Indirect time of flight: how far can a glass pane shift the depth of the wall behind it?

QUESTION

I have a model of a silicon time-of-flight pixel with sinusoidal modulation at 100 MHz. The pixel looks at a wall 1.2 m away through a glass pane 0.9 m away. Part of the light comes back from the pane, and I assume that its modulation amplitude at the pixel is 0.3 times that of the wall's light. The pixel reports one phase, hence one distance.

What is the error in the wall distance? And which spacing between pane and wall makes it largest: the one that puts the two returns a quarter of a modulation period apart?

ANSWER

Let ρ be the amplitude of the pane's return divided by that of the wall's return, with 0 < ρ < 1, and let D be the pane's phase minus the wall's phase. The phase error is

ε = atan2(ρ sin D, 1 + ρ cos D).

Its largest magnitude is arcsin ρ, reached when cos D = −ρ. That is not the quarter-period condition, which would be cos D = 0. The derivation follows.

Premises and conventions

1. The source power varies as a constant plus a term proportional to cos ωt, with ω = 2πf.

2. Two returns reach the pixel, number 1 from the wall and number 2 from the pane. Each has a single delay τⱼ = 2dⱼ/c, where dⱼ is half the round-trip optical path. The distances in the question are meant in this sense. Other paths, such as repeated reflections between pane and wall, are left out of the model.

3. The powers of the two returns add, with no optical interference term, and the pixel responds linearly. Background light and dark current are constant.

4. The scene is static during the four exposures, and Qₖ below denotes expected charge, so noise does not enter.

5. atan2(y, x) is the angle of the point (x, y), taken in the interval (−π, π]. A larger delay means a larger positive phase.

Step 1: what the pixel collects

A delay τⱼ turns cos ωt into cos(ωt − φⱼ), with

φⱼ = ωτⱼ = 4πf dⱼ/c.   (1)

By premises 1 to 3 the rate of collected electrons is

r(t) = b + a₁ cos(ωt − φ₁) + a₂ cos(ωt − φ₂),

where b holds all constant contributions and a₁, a₂ > 0 are the modulation amplitudes. Thus ρ = a₂/a₁.

In exposure k the pixel steers a fraction

gₖ(t) = ½[1 + m cos(ωt − θₖ)], 0 < m ≤ 1,

of these electrons to the storage node that is read. The four reference phases are θ₀ = 0, θ₁ = π/2, θ₂ = π and θ₃ = 3π/2. Each exposure lasts a whole number of modulation periods, of total duration Tₑ.

The charge, counted in electrons, is the integral of r(t)gₖ(t) over Tₑ. Every term with a single cosine averages to zero over whole periods. For the products, use

cos(ωt − φⱼ) cos(ωt − θₖ) = ½ cos(φⱼ − θₖ) + ½ cos(2ωt − φⱼ − θₖ).

The last term also averages to zero. What remains is

Qₖ = Tₑ { b/2 + (m/4)[a₁ cos(φ₁ − θₖ) + a₂ cos(φ₂ − θₖ)] }.   (2)

Step 2: from four charges to one phasor

Subtracting opposite exposures cancels b. Since cos(φ − π) = −cos φ, cos(φ − π/2) = sin φ and cos(φ − 3π/2) = −sin φ, equation (2) gives

X = Q₀ − Q₂ = (mTₑ/2)(a₁ cos φ₁ + a₂ cos φ₂),
Y = Q₁ − Q₃ = (mTₑ/2)(a₁ sin φ₁ + a₂ sin φ₂).

The two differences are the real and imaginary parts of one complex number:

X + iY = (mTₑ/2)(a₁ e^(iφ₁) + a₂ e^(iφ₂)).

The reported phase φₘ is the angle of this number, modulo 2π. With a₂ = 0 it would be φ₁, the correct phase of the wall.

Step 3: the phase error

Put D = φ₂ − φ₁ and take the wall's phasor out as a factor:

X + iY = (mTₑa₁/2) e^(iφ₁) (1 + ρ e^(iD)).

The prefactor mTₑa₁/2 is positive and does not turn the phasor. The angles of the other two factors add, so φₘ = φ₁ + ε modulo 2π, where ε is the angle of 1 + ρ e^(iD):

ε = atan2(ρ sin D, 1 + ρ cos D).   (3)

Because ρ < 1, the real part 1 + ρ cos D is at least 1 − ρ, which is positive. Therefore −π/2 < ε < π/2, and ε has the sign of sin D.

Step 4: the largest error

Write 1 + ρ e^(iD) = R e^(iε) with R > 0, and multiply both sides by e^(−iε):

e^(−iε) + ρ e^(i(D − ε)) = R.

The right side is real. The imaginary and real parts of this equation are

sin ε = ρ sin(D − ε),   (4)
R = cos ε + ρ cos(D − ε).   (5)

Equation (4) gives |sin ε| ≤ ρ. Since ε lies between −π/2 and π/2, where the sine is increasing, it follows that

|ε| ≤ arcsin ρ.   (6)

To find where equality holds, suppose |sin ε| = ρ. Then (4) requires sin(D − ε) = ±1, so cos(D − ε) = 0, and (5) reduces to R = cos ε. The real part of R e^(iε) is then

1 + ρ cos D = R cos ε = cos² ε = 1 − ρ²,

and hence cos D = −ρ.

Conversely, let cos D = −ρ. Then sin D = ±√(1 − ρ²), and (3) gives

tan ε = ±ρ√(1 − ρ²)/(1 − ρ²) = ±ρ/√(1 − ρ²).

The angle between −π/2 and π/2 with this tangent is ±arcsin ρ. The bound (6) is therefore reached exactly when cos D = −ρ.

At a quarter period, D = ±π/2, equation (3) gives |ε| = arctan ρ = arcsin(ρ/√(1 + ρ²)). This is smaller than arcsin ρ, because the argument of the arcsine is smaller. The worst case lies beyond the quarter period: the pane's phasor then has a component opposed to the wall's, which shortens the sum and lets the sideways component turn it further.

Step 5: from phase to distance

The pixel takes φₘ in [0, 2π) and reports dₘ = cφₘ/(4πf). If φ₁ + ε itself lies in [0, 2π), equation (1) gives

dₘ − d₁ = cε/(4πf), with |dₘ − d₁| ≤ c arcsin ρ/(4πf).   (7)

The pane stands in front of the wall, so the spacing s = d₁ − d₂ is positive and

D = −4πf s/c.   (8)

The sign of sin D now decides the direction of the error:

• For 0 < s < c/(4f), D lies between −π and 0. The error is negative and the wall reads too near.
• For s = c/(4f), D = −π. The error is zero, although the pane still sends light back.
• For c/(4f) < s < c/(2f), D lies between −2π and −π, where the sine is positive. The wall reads too far, although the extra light comes from a nearer surface.

Your pane and wall

The inputs are f = 100 MHz, d₁ = 1.2 m, d₂ = 0.9 m and the assumed ratio ρ = 0.3. The results belong to this model scene.

The spacing is s = 0.300 m, and (8) gives D = −1.258 rad. The two arguments in (3) are

ρ sin D = −0.2854,
1 + ρ cos D = 1.092,

so that ε = −0.2555 rad.

The wall's own phase is φ₁ = 5.030 rad. The sum φ₁ + ε = 4.774 rad lies between 0 and 2π, so (7) applies:

dₘ − d₁ = −61.0 mm,
dₘ = 1.139 m.

The pixel reports a distance between the pane and the wall, where neither surface stands.

For the same ρ and f, the largest possible phase error is arcsin ρ = 0.3047 rad, which is 72.7 mm in distance. Within one range period c/(2f) = 1.50 m, the condition cos D = −ρ is met at two spacings:

s = c arccos(−ρ)/(4πf) = 0.447 m, where the wall reads too near by that amount;
s = c[2π − arccos(−ρ)]/(4πf) = 1.05 m, where it reads too far by that amount.

The quarter-period spacing, c/(8f) = 0.375 m, is smaller than both.

The plot below shows the distance error from (3) and (7) against the spacing s over one range period, with ρ = 0.3 and f = 100 MHz held fixed. At the quarter-period spacing the error is still growing in magnitude, and it reaches its negative extreme only at the larger spacing marked. It then returns to zero at s = c/(4f) and changes sign, so that the wall reads too far.

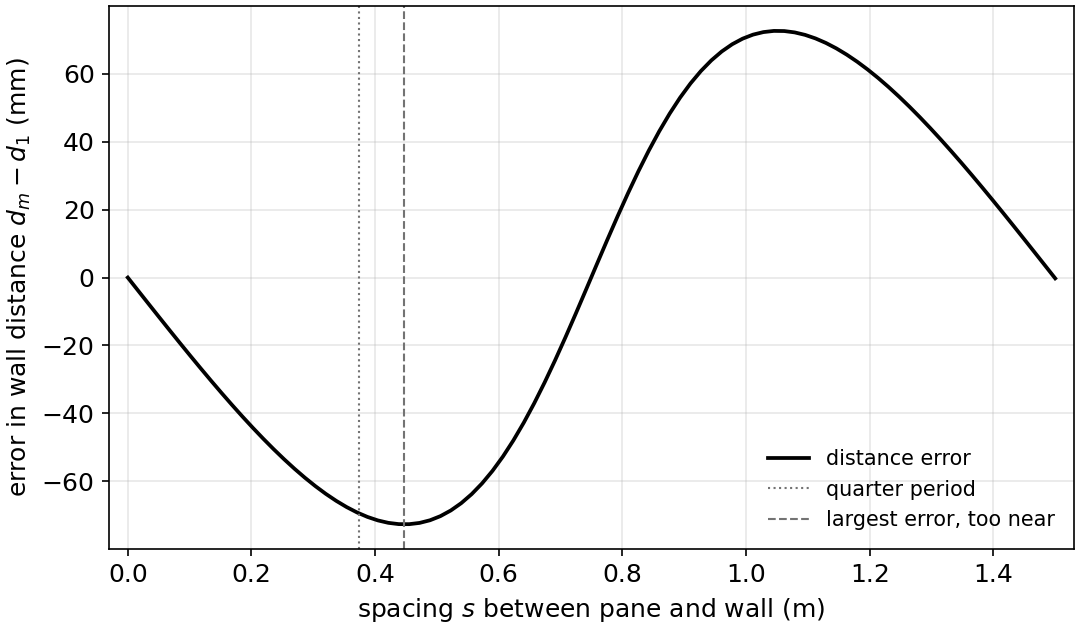

